# Charge control in an N-polar GaN HEMT

In the N-polar stack considered here, the gate sits on the GaN channel and the AlGaN barrier lies underneath. The electrons collect at the lower face of the channel. This page derives their sheet density $n_s$ as a function of gate voltage $V_g$, first for any electron distribution and then for one occupied subband.

## Premises and conventions

**Geometry.** The coordinate $s$ starts at the channel/barrier interface and points toward the gate. The channel fills $0<s<t_{ch}$ and the barrier fills $-t_b<s<0$. The gate metal touches the channel at $s=t_{ch}$, and GaN continues below $s=-t_b$.

**Electrostatics.**

- Channel and barrier have the same permittivity $\varepsilon$ and contain no dopants or traps.
- The polarization step at $s=0$ is a fixed positive sheet charge $\sigma$.
- The barrier composition is uniform, so both of its faces have the same conduction-band offset.

**Boundary conditions.** The channel and the GaN below the barrier share the Fermi level $E_F$. The elementary charge is $q>0$, and $E_c$ is the conduction-band edge.

- At the gate, $E_c(t_{ch})-E_F=q(\phi_b-V_g)$, where $q\phi_b$ is the barrier height measured from the metal's Fermi level.
- At the lower side of the barrier, the GaN band edge is pinned at $E_c-E_F=q\phi_2$. The charge that maintains this pinning lies outside the barrier, so it does not enter the balance below.
- At the channel side of $s=0$, define $v=[E_F-E_c(0^+)]/q$. This is the unknown interface potential.

## Step 1: the field at the interface

Let $F$ be the electric field component along $+s$. Within one material $E_c$ follows the electron's electrostatic energy, so $F=(1/q)\,dE_c/ds$.

Across the barrier, the band offset is added at one face and removed at the other. The electrostatic part of the energy therefore changes from $q\phi_2$ to $-qv$ over the length $t_b$. With no charge inside the barrier, its field is constant:

$$F_b=-\frac{\phi_2+v}{t_b}.$$

Gauss's law at $s=0$ gives $\varepsilon F(0^+)-\varepsilon F_b=\sigma$. With $F_i=F(0^+)$,

$$\varepsilon F_i=\sigma-\frac{\varepsilon(\phi_2+v)}{t_b}. \tag{1}$$

## Step 2: the potential across the channel

Let $n(s)$ be the electron density per volume, with

$$n_s=\int_0^{t_{ch}}n\,ds,\qquad \bar s=\frac{1}{n_s}\int_0^{t_{ch}}s\,n\,ds .$$

The centroid offset $\bar s$ is measured from the interface toward the gate. The electrons carry charge density $-qn$, so

$$F(s)=F_i-\frac{q}{\varepsilon}\int_0^s n(s')\,ds'.$$

Integrate once more from $0$ to $t_{ch}$. In the double integral, an electron sheet at $s'$ contributes over the remaining length $t_{ch}-s'$. Hence

$$\phi_b-V_g+v=F_i t_{ch}-\frac{q n_s}{\varepsilon}(t_{ch}-\bar s). \tag{2}$$

## Step 3: the charge-control law

Multiply (2) by $\varepsilon/t_{ch}$ and insert (1):

$$\boxed{\,q n_s\left(1-\frac{\bar s}{t_{ch}}\right)=\sigma-\frac{\varepsilon(\phi_b-V_g+v)}{t_{ch}}-\frac{\varepsilon(\phi_2+v)}{t_b}\,} \tag{3}$$

For an electron sheet exactly at the interface, $\bar s=0$ and the bracket on the left is 1.

At fixed $v$ and $\bar s$, equation (3) gives

$$\left.\frac{\partial(qn_s)}{\partial V_g}\right|_{v,\bar s}=\frac{\varepsilon}{t_{ch}-\bar s}.$$

The electrostatic gate distance at fixed interface potential is thus the distance from gate to centroid. Replacing $t_{ch}$ by $t_{ch}-\bar s$ in the gate term alone would not reproduce (3): dividing by the bracket also multiplies $\sigma$ and the barrier term by $t_{ch}/(t_{ch}-\bar s)$.

## Step 4: the interface potential

Equation (3) still contains $v$, which depends on $n_s$. To close it, add these premises:

- The temperature is zero and one parabolic subband with effective mass $m$ and twofold spin degeneracy is occupied.
- The envelope $\chi$ is real, vanishes at both channel faces and keeps a fixed shape as $V_g$ changes.
- The subband energy $E_1$ is the expectation value, in this envelope, of the kinetic energy plus $E_c(s)$.

Write $x=s/t_{ch}$ and let $u(x)$ be the normalized density on $0<x<1$, so that $u=g^2$ with $g=\sqrt{t_{ch}}\,\chi$. Three numbers describe the shape:

$$\nu=\int_0^1 x\,u\,dx,\quad \tau=\int_0^1\left(\frac{dg}{dx}\right)^2dx,\quad \kappa=\int_0^1 u(x)\int_0^x(x-x')u(x')\,dx'\,dx .$$

Thus $\bar s=\nu t_{ch}$, and the kinetic energy is $qV_k=\hbar^2\tau/(2mt_{ch}^2)$. Integrating $F$ from the interface to $s$ and averaging over the envelope gives

$$\langle E_c(s)-E_c(0^+)\rangle=qF_i\nu t_{ch}-\frac{q^2n_s}{\varepsilon}\kappa t_{ch}.$$

The two-dimensional density of states is $D=m/(\pi\hbar^2)$, so $E_F-E_1=n_s/D$. Define

$$C_c=\frac{\varepsilon}{t_{ch}},\qquad C_b=\frac{\varepsilon}{t_b},\qquad C_q=q^2D.$$

Adding the kinetic, potential and filling energies yields

$$v=V_k+\frac{\nu\,\varepsilon F_i}{C_c}+qn_s\left(\frac1{C_q}-\frac{\kappa}{C_c}\right). \tag{4}$$

Insert (1), which reads $\varepsilon F_i=\sigma-C_b(\phi_2+v)$, and collect the terms in $v$:

$$v=v_0+r\,qn_s, \tag{5}$$

$$v_0=\frac{V_k+(\nu/C_c)(\sigma-C_b\phi_2)}{1+\nu C_b/C_c},\qquad r=\frac{1/C_q-\kappa/C_c}{1+\nu C_b/C_c}.$$

## Step 5: density against gate voltage

Put (5) into (3) and move the terms in $n_s$ to the left:

$$qn_s\left[1-\nu+(C_c+C_b)r\right]=\sigma-C_c(\phi_b-V_g+v_0)-C_b(\phi_2+v_0).$$

The right side is linear in $V_g$, so

$$qn_s=C_g(V_g-V_T), \tag{6}$$

$$C_g=\frac{C_c}{1-\nu+(C_c+C_b)r},\qquad V_T=\phi_b+v_0-\frac{\sigma-C_b(\phi_2+v_0)}{C_c}.$$

Equation (6) applies for $C_g>0$ and $V_g\ge V_T$, under the premises above.

The limit $C_b\to0$ separates the contributions to the slope:

$$\frac1{C_g}\to\frac{t_{ch}(1-\nu-\kappa)}{\varepsilon}+\frac1{C_q}.$$

The centroid shortens the gate distance by $\nu t_{ch}$. The spread of the cloud enters separately through $\kappa$, because $v$ now responds to $n_s$. Filling the subband adds the series term $1/C_q$.

## Illustration: a channel scaled to 5 nm

Take $t_{ch}=$ 5 nm and $V_g=$ 0 V. The remaining parameters are assumed values for a model device:

| Assumed parameter | Value |
|---|---|
| Barrier thickness $t_b$ | 20 nm |
| Relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| Effective mass, in free-electron masses | 0.2 |
| Polarization charge $\sigma/q$ | 3 × 10¹³ cm⁻² |
| Gate barrier $\phi_b$ | 0.8 V |
| Lower pinning potential $\phi_2$ | 0.5 V |

The envelope is also assumed: $g(x)=\sqrt N\,x(1-x)^4$. Normalization gives $N=11!/(2!\,8!)$, and the mean is $\nu=1/4$. Since $dg/dx=\sqrt N(1-x)^3(1-5x)$, the other shape numbers follow from polynomial integrals: $\tau=$ 31.4 and $\kappa=$ 0.0674.

The centroid is therefore 1.25 nm from the barrier and 3.75 nm from the gate. Equations (5) and (6) then give:

| Result of the model | Value |
|---|---|
| Kinetic contribution $V_k$ | 0.239 V |
| Threshold $V_T$ | −0.746 V |
| Sheet density $n_s$ | 9.98 × 10¹² cm⁻² |
| Interface potential $v$ | 0.890 V |
| Subband filling $E_F-E_1$ | 119 meV |

The terms of (3), divided by $q$, show the charge balance:

| Term | Value in cm⁻² |
|---|---|
| Polarization, $\sigma/q$ | 3 × 10¹³ |
| Gate term, $C_c(\phi_b-V_g+v)/q$ | 1.87 × 10¹³ |
| Barrier term, $C_b(\phi_2+v)/q$ | 3.84 × 10¹² |
| Remainder, $(1-\nu)n_s$ | 7.48 × 10¹² |

The slope $C_g/q$ is 1.34 × 10¹³ cm⁻² V⁻¹. At fixed $v$ it would be 1.47 × 10¹³ cm⁻² V⁻¹. The full slope is smaller because here $r>0$: raising $V_g$ also raises $v$, which increases both subtracted terms in (3).

The gate voltage $V_g$ is varied upward from just above threshold in the plot of $n_s$, with $t_{ch}=$ 5 nm, the assumed envelope and all tabulated parameters held fixed. One line is the full result (6); the other keeps the interface potential at its threshold value $v_0$. Both rise linearly from the same threshold, and the full result falls progressively below the fixed-$v$ line.

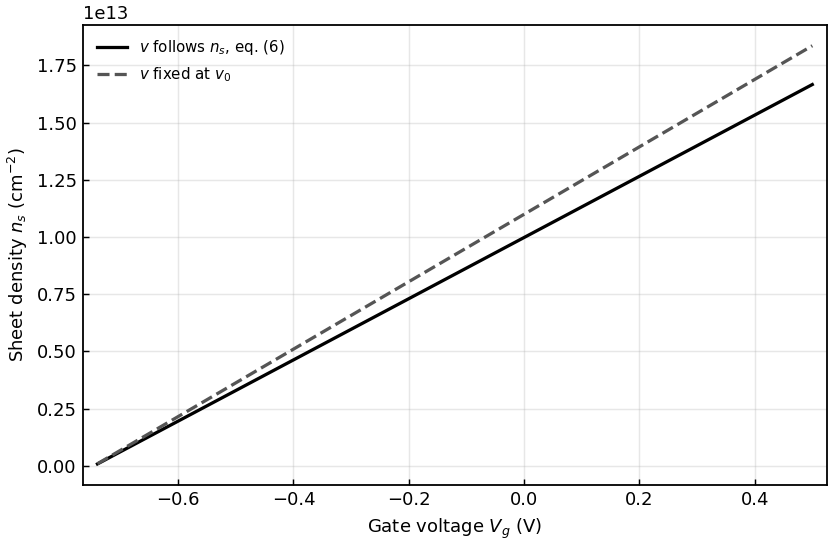

